A hole enters the channel of an organic thin-film transistor at the source and drifts towards the drain, 50 µm away. The channel is 1000 µm wide, and the sheet charge at its source end is 0.69 µC/cm². The transistor is in saturation and carries a steady current.

The curves come from a gradual-channel model with ideal contacts and no diffusion, in which mobility depends on the local charge. The sheet charge is proportional to the local gate overdrive and reaches zero at the drain. The hole moves at the local mean drift speed; a real carrier would stop and start in traps.

**(a)** Use the hole's first step to find the current.

**(b)** Freeze the channel at one instant. Compare the charge lying between the first two white dots with that between the last two. What rule holds for any neighbouring pair?

**(c)** Find the total hole charge in the channel, as a fraction of what it would hold if filled everywhere to the source-end level. Would a film with constant mobility, but the same source-end charge, reach a larger or a smaller fraction?

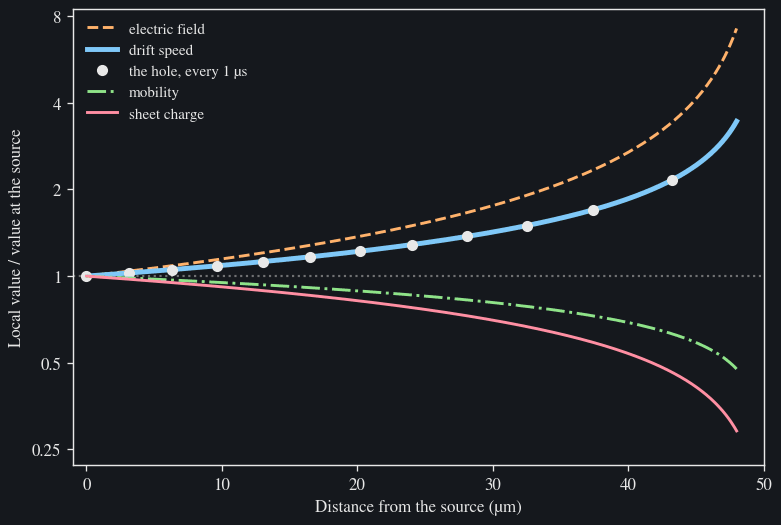

**Solution**

**(a)** The second dot lies about 3.1 µm from the source, and the blue curve hardly rises on the way. The starting speed is therefore close to 3.1 µm/µs, or 310 cm/s. Current is width times sheet charge times speed:

$$I \approx (0.10\ \text{cm})(0.69\times10^{-6}\ \text{C/cm}^2)(310\ \text{cm/s}) \approx 21.4\ \text{µA}.$$

**(b)** The charge in an interval is proportional to its length times the mean height of the pink curve above it.

- First interval: $3.1\ \text{µm}\times0.99\approx3.1\ \text{µm}$.
- Last interval: $5.8\ \text{µm}\times0.53\approx3.1\ \text{µm}$.

The gap has nearly doubled, yet it holds the same charge. Try the two dots on either side of 30 µm: their spacing and the pink curve between them give the same product.

The reason is the steady current. During 1 µs, the hole moves from one dot to the next, and all the charge that was ahead of it in that interval passes the farther dot. That charge must be $I\times1\ \text{µs}\approx21.4$ pC, wherever the interval lies. The dots, drawn as a clock, also divide the channel into equal portions of charge.

**(c)** Now the charge can be found by counting. There are 11 full intervals, plus the stretch beyond the last dot.

From that dot to the end of the curves is about 4.8 µm, with a mean relative charge near 0.39. This gives $4.8\times0.39/3.1\approx0.6$ of a portion. Over the final 2 µm the relative charge falls from 0.29 to zero, which adds between 0 and $2\times0.29/3.1\approx0.2$; take 0.1. The gradual-channel approximation itself fails close to the drain, but in the model this piece holds less than 2% of the total.

The sum is about 11.7 portions, so the hole's transit takes about 11.7 µs and

$$Q\approx11.7\times21.4\ \text{pC}\approx0.25\ \text{nC}.$$

A channel filled throughout to the source-end level would hold

$$(0.69\times10^{-6}\ \text{C/cm}^2)(0.10\ \text{cm})(50\times10^{-4}\ \text{cm})\approx0.345\ \text{nC}.$$

The fraction is about 0.72.

For constant mobility, let $q$ be the sheet charge relative to the source, $x$ the distance from it and $L$ the channel length. The field is proportional to $-dq/dx$, so a steady current requires $q\,dq/dx$ to be constant. Then $q^2$ falls linearly to zero:

$$q=\sqrt{1-x/L},\qquad \frac1L\int_0^L q\,dx=\frac23.$$

The constant-mobility film reaches a **smaller** fraction, 0.67.

The green curve shows why. Towards the drain, the field must make up for lost mobility as well as for lost charge, so more of the voltage drop is concentrated there. Less is spent upstream, where the channel keeps more of its overdrive and therefore more of its charge.